# Source-follower noise when the pixel gate floats

A pixel source follower M1 with transconductance $g_{m1}$ drives a column line of capacitance $C_L$. A load transistor M2 with transconductance $g_{m2}$ supplies its bias current. The thermal noise at the output, integrated over all frequencies, has the variance

$$\sigma_0^2=\frac{\gamma kT}{C_L}\left(1+\frac{g_{m2}}{g_{m1}}\right).$$

This result assumes that the gate of M1 stays at a fixed potential while its source fluctuates. In a pixel the gate is a floating sense node, and the gate-source capacitance $C_{gs}$ couples the source back to it. The assumption therefore amounts to $C_{gs}=0$. When the column capacitance is much larger than any pixel capacitance, restoring $C_{gs}$ raises the noise variance by a relative amount set inside the pixel: the ratio of $C_{gs}$ to the capacitance between the gate and all nodes at fixed potential.

## Premises and conventions

- Small-signal voltages are $v$ at the output and $u$ at the gate of M1.
- Each transistor has a white channel-noise current of one-sided spectral density $4kT\gamma g_m$, in A²/Hz, with the same factor $\gamma$. The two currents are independent.
- The gate of M2 is held at a fixed, noiseless potential.
- Body effect, output conductances and series resistances are omitted, so the static voltage gain is 1.
- $C_F$ is the capacitance from the floating gate to all nodes at fixed potential, including the drain of M1. $C_{gs}$ is counted separately.
- The gate carries capacitive current only, and the noise has reached its stationary state.

The total noise current into the output node has the density

$$S=4kT\gamma\,(g_{m1}+g_{m2}).$$

## Where the assumption enters

Suppose a noise current lifts the source of M1 by $v$. With a fixed gate, the gate-source voltage falls by the full amount $v$, and M1 delivers $g_{m1}v$ less current. This reduction pulls the output back. The output node obeys

$$C_L\frac{dv}{dt}=-g_{m1}v+i(t),$$

where $i(t)$ is the total noise current. The restoring conductance is $g_{m1}$, and the frequency integral gives

$$\sigma_0^2=\int_0^\infty\frac{S\,df}{g_{m1}^2+(2\pi fC_L)^2}=\frac{S}{4g_{m1}C_L}.$$

Inserting $S$ reproduces the starting result. The assumption sits in the term $-g_{m1}v$, which should read $g_{m1}(u-v)$.

## Restoring the gate-source capacitance

The floating gate keeps its charge. For fluctuations about a constant charge,

$$C_Fu+C_{gs}(u-v)=0,\qquad u=\frac{C_{gs}}{C_F+C_{gs}}\,v.$$

The gate follows part of the source movement. What remains across gate and source is

$$v-u=\beta v,\qquad \beta=\frac{C_F}{C_F+C_{gs}}.$$

Current balance at the output now reads

$$C_L\frac{dv}{dt}+C_{gs}\frac{d(v-u)}{dt}=g_{m1}(u-v)+i(t).$$

Substituting $v-u=\beta v$ gives

$$C_{\text{eff}}\frac{dv}{dt}=-\beta g_{m1}v+i(t),\qquad C_{\text{eff}}=C_L+\frac{C_FC_{gs}}{C_F+C_{gs}}.$$

Two things have changed. The restoring conductance has dropped from $g_{m1}$ to $\beta g_{m1}$, and the output carries the series combination of $C_F$ and $C_{gs}$ as extra load. The same frequency integral yields

$$\sigma^2=\frac{S}{4\beta g_{m1}C_{\text{eff}}}=K\sigma_0^2,\qquad K=\frac{C_L}{\beta C_{\text{eff}}}.$$

The factor $1/\beta$ combines two opposing effects. The low-frequency noise density is $S/(\beta g_{m1})^2$, so it rises by $1/\beta^2$. The equivalent noise bandwidth is $\beta g_{m1}/(4C_{\text{eff}})$, so it carries one factor $\beta$. One factor $1/\beta$ survives in the product.

## The first correction

Define two capacitance ratios,

$$r=\frac{C_{gs}}{C_F},\qquad \epsilon=\frac{C_{gs}}{C_L}.$$

Then $1/\beta=1+r$ and $C_{\text{eff}}/C_L=1+\epsilon/(1+r)$, so that

$$K=\frac{(1+r)^2}{1+r+\epsilon}=1+r-\epsilon+\frac{\epsilon^2}{1+r+\epsilon}.$$

The second form follows from $(1+r-\epsilon)(1+r+\epsilon)=(1+r)^2-\epsilon^2$. To first order in $C_{gs}$, the variance is therefore

$$\sigma^2\simeq\sigma_0^2\left[1+C_{gs}\left(\frac1{C_F}-\frac1{C_L}\right)\right].$$

The positive term comes from the gate following the source. The negative term comes from the added load. Their sum is positive when $C_L>C_F$. The remainder of the expansion is smaller than $\epsilon^2$, so a small ratio $C_{gs}/C_L$ makes the first-order formula accurate even if $C_{gs}/C_F$ is not small.

Neither transconductance appears in $K$. Changing the bias current can change $\sigma_0$ through $g_{m2}/g_{m1}$, but at fixed capacitances it leaves the relative correction unchanged.

## Size on a 10 pF column

Take a column with $C_L=$ 10 pF at 300 K. The model pixel has these assumed parameters: $C_F=$ 2 fF, $C_{gs}=$ 0.4 fF, $\gamma=$ 0.8, $g_{m1}=$ 0.1 mA/V and $g_{m2}=$ 0.05 mA/V. The numbers that follow belong to this model.

| Quantity | Value |
|---|---:|
| $C_{gs}/C_F$ | 0.200 |
| $C_{gs}/C_L$ | 4.00 × 10⁻⁵ |
| First-order change of variance | 20.0 % |
| Full change of variance, $K-1$ | 20.0 % |
| RMS noise with $C_{gs}=0$ | 22.3 µV |
| RMS noise with floating gate | 24.4 µV |
| Increase of RMS noise | 9.54 % |

The large column capacitance suppresses the loading term, but it does not suppress the feedback term. In the limit $C_L\to\infty$ the absolute noise vanishes, while the relative correction tends to $C_{gs}/C_F$.

## Noise expressed in electrons

To refer the noise to the input, the response to charge is needed. Let a charge $Q$ be placed on the gate. In the static state M1 carries no small-signal current, so $u=v$. There is then no small-signal voltage across $C_{gs}$, and charge balance gives

$$v=\frac{Q}{C_F}.$$

The static conversion gain does not contain $C_{gs}$. The increase in output noise is thus not compensated by an increase in signal. With elementary charge $q$, the equivalent noise in electrons is

$$N=\frac{C_F\sigma}{q}.$$

In the model pixel, $N$ rises from 0.278 to 0.305 electrons RMS when the gate is allowed to float.

The correction also changes how noise scales with the sense-node capacitance. Replacing $K$ by $1+r$, an error smaller than $\epsilon$, gives

$$N^2\simeq\frac{\gamma kT}{q^2C_L}\left(1+\frac{g_{m2}}{g_{m1}}\right)C_F(C_F+C_{gs}).$$

With a fixed gate potential, halving $C_F$ would halve $N$. With a floating gate and unchanged transistors, it multiplies $N$ by 0.540. The smaller sense node makes the gate follow the source more closely, which gives back part of the benefit.

The floating-gate noise lies above the straight line for a fixed gate potential, and the ratio between the two grows as $C_F$ shrinks. The curves show $N$ against $C_F$ with $C_{gs}=$ 0.4 fF and $C_L=$ 10 pF held fixed, and with the temperature and transistor parameters of the model pixel.

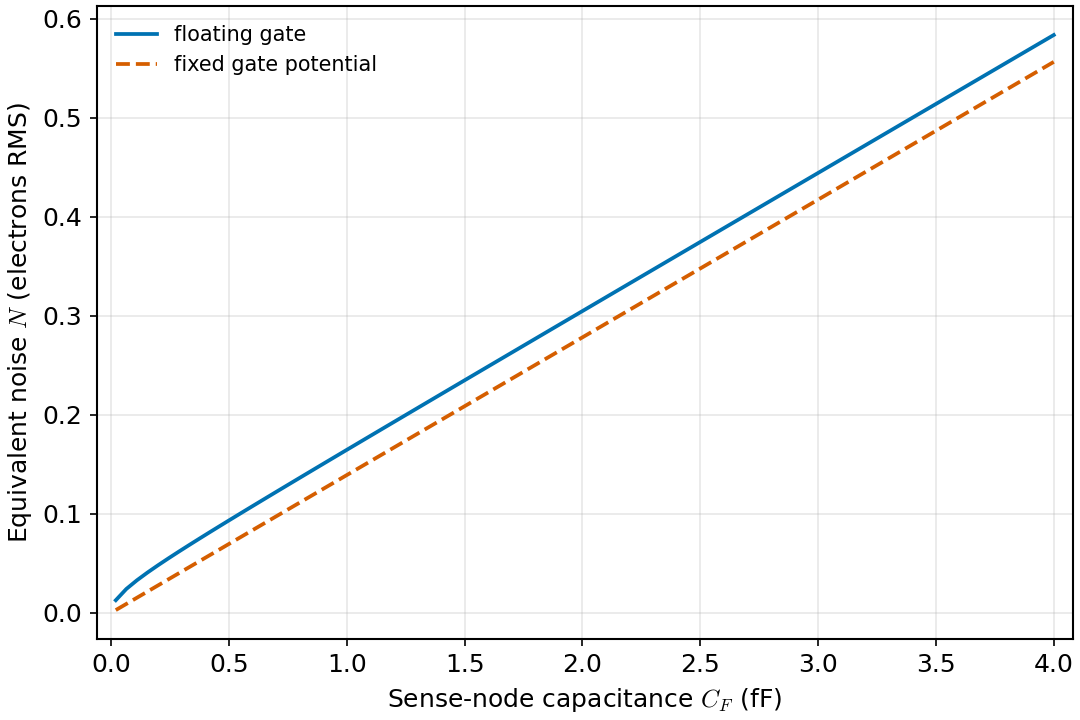

## What happens under double sampling

Many readout schemes can be described by the difference of two output samples taken a time $\Delta t$ apart. Here the gate floats throughout, with no reset between the samples. A deterministic signal charge arriving between them shifts the mean difference and, by linearity, leaves its variance unchanged.

The output relaxes with the time constant

$$\tau=\frac{C_{\text{eff}}}{\beta g_{m1}}.$$

A unit impulse of current produces the response $h(t)=e^{-t/\tau}/C_{\text{eff}}$ for $t>0$. White noise of one-sided density $S$ has the autocorrelation $(S/2)\,\delta(t)$. The covariance of two output samples is therefore

$$\frac S2\int_0^\infty h(t)\,h(t+\Delta t)\,dt=\sigma^2e^{-\Delta t/\tau},$$

and the variance of their difference is

$$\sigma_D^2=2\sigma^2\left(1-e^{-\Delta t/\tau}\right).$$

For $\Delta t\gg\tau$ the samples are uncorrelated, and the full factor $K$ applies. For $\Delta t\ll\tau$, expanding the exponential gives

$$\sigma_D^2\simeq\frac{2\sigma^2\Delta t}{\tau}=\frac{S\,\Delta t}{2C_{\text{eff}}^2}.$$

The factor $\beta$ has cancelled. Over a short interval the noise current merely charges the output capacitance, and the weakened restoring current has had no time to act.

In the model, feedback and loading lengthen the time constant from 100 ns to 120 ns. The next table compares the floating gate with the case $C_{gs}=0$ for three chosen sample spacings.

| Spacing $\Delta t$ | Ratio of difference variances |
|---:|---:|
| 50 ns | 1.039 |
| 200 ns | 1.126 |
| 1000 ns | 1.200 |

The ratio approaches $K$ as the spacing grows. Calculating double-sampling noise with the corrected variance but the old time constant would be inconsistent, because $\beta$ enters both.

## Consequence for a driven-gate test

Consider a test pixel whose gate is connected to an ideal, noiseless voltage source. Now $u=0$ even with $C_{gs}$ present. The restoring conductance is $g_{m1}$, and the output capacitance is $C_L+C_{gs}$. Hence

$$\sigma_{\text{driven}}^2=\frac{\gamma kT}{C_L+C_{gs}}\left(1+\frac{g_{m2}}{g_{m1}}\right).$$

The floating pixel has a larger variance by the factor

$$\frac{\sigma^2}{\sigma_{\text{driven}}^2}=(1+r)\frac{C_L+C_{gs}}{C_{\text{eff}}}.$$

This factor exceeds 1, since the series combination of $C_F$ and $C_{gs}$ is smaller than $C_{gs}$. For the model pixel, the RMS noise of the floating pixel is 1.10 times that of the driven one. 

## Setting a limit on the coupling

Suppose the floating gate may raise the RMS noise by at most a fraction $p$ above $\sigma_0$. The condition is $K\le(1+p)^2$. Since $K<1+r$ for $C_{gs}>0$, it is sufficient to require

$$\frac{C_{gs}}{C_F}\le(1+p)^2-1.$$

For an allowed increase of 5 % and the assumed $C_F$, this gives $C_{gs}\le$ 0.205 fF. The model pixel exceeds this limit. Meeting it by lowering $C_{gs}$ at fixed $C_F$, $g_{m1}$ and $g_{m2}$ reduces the noise in electrons. Meeting it by raising $C_F$ with the other parameters fixed reduces the relative correction but increases $N$, because $C_F(C_F+C_{gs})$ grows with $C_F$.